# How many updates before you trust the energy?

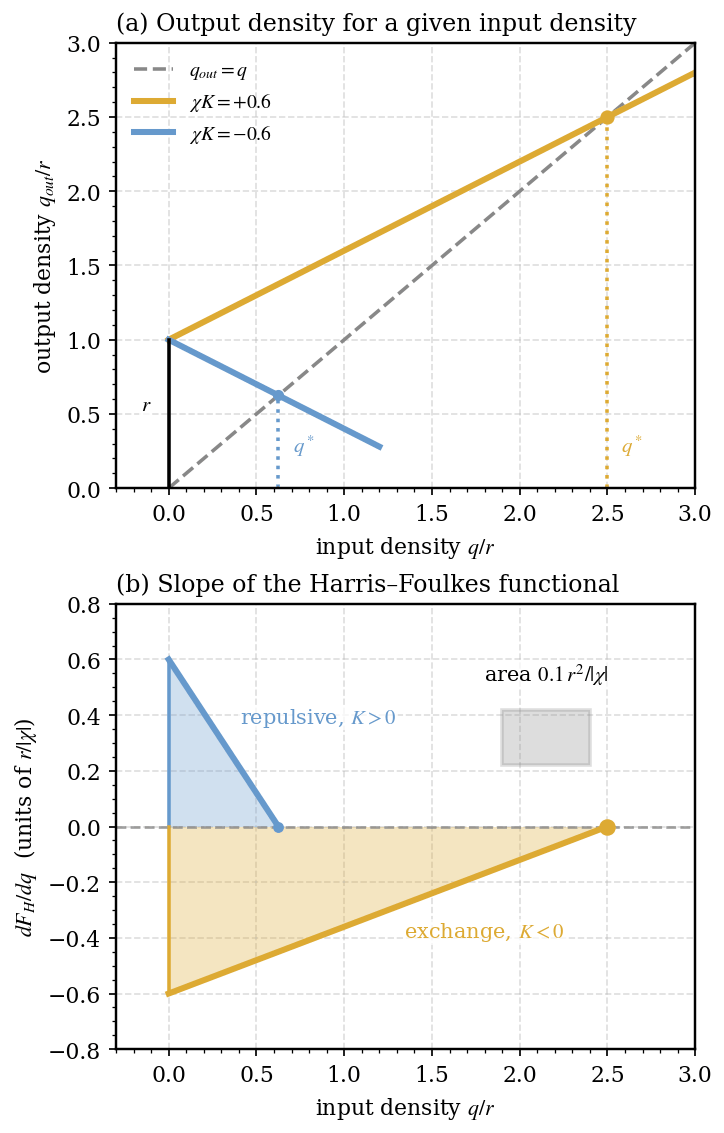

**The task.** In this one-variable model of a magnet, electrons move in a potential set by their own density $q$. An input density gives a potential, and the potential gives an output density. The true density $q^*$ reproduces itself.

You start at $q=0$, where the output is $r$. Each update feeds the output back as the next input. You then evaluate the Harris–Foulkes energy $F_H$ at the latest input. Here $K$ is the interaction strength and $\chi$ the electrons' response to the potential.

Choose the fewest updates for each colour that keep the energy error below the grey rectangle's area, even if $\chi K$ is wrong by 0.01 either way.

**Reading the error.** Panel (b) shows the slope of $F_H$, so the area between the current input and the coloured dot is the energy error. With no updates, that is the whole shaded triangle, and both are too big.

**Blue.** In panel (a), one update takes the input from 0 to 1.0, past the dot. Extend the blue line in (b) below zero: the new triangle on the far side has an area of about 0.07, in units of $r^2/|\chi|$. One update passes.

**Yellow.** Follow the line in (a): 0, 1.0, 1.6. The remaining triangle in (b) runs from 1.6 to the yellow dot. Its height is $0.6\times(1.96-1.6)=0.216$, so half base times height gives 0.097. That passes by only 3%.

**Testing the tolerance.** Each update multiplies both base and height by $|\chi K|$, so after $n$ updates the area is

$$\frac{|\chi K|}{2(1-\chi K)}\,|\chi K|^{2n}.$$

The worst cases are $\chi K=\pm0.61$. Yellow with two updates then gives 0.108 and fails; with three it gives 0.040. Blue with one gives 0.070.

**Choice.** One update for the repulsive case, with 30% of the allowance to spare; three for the exchange case, with 60% to spare.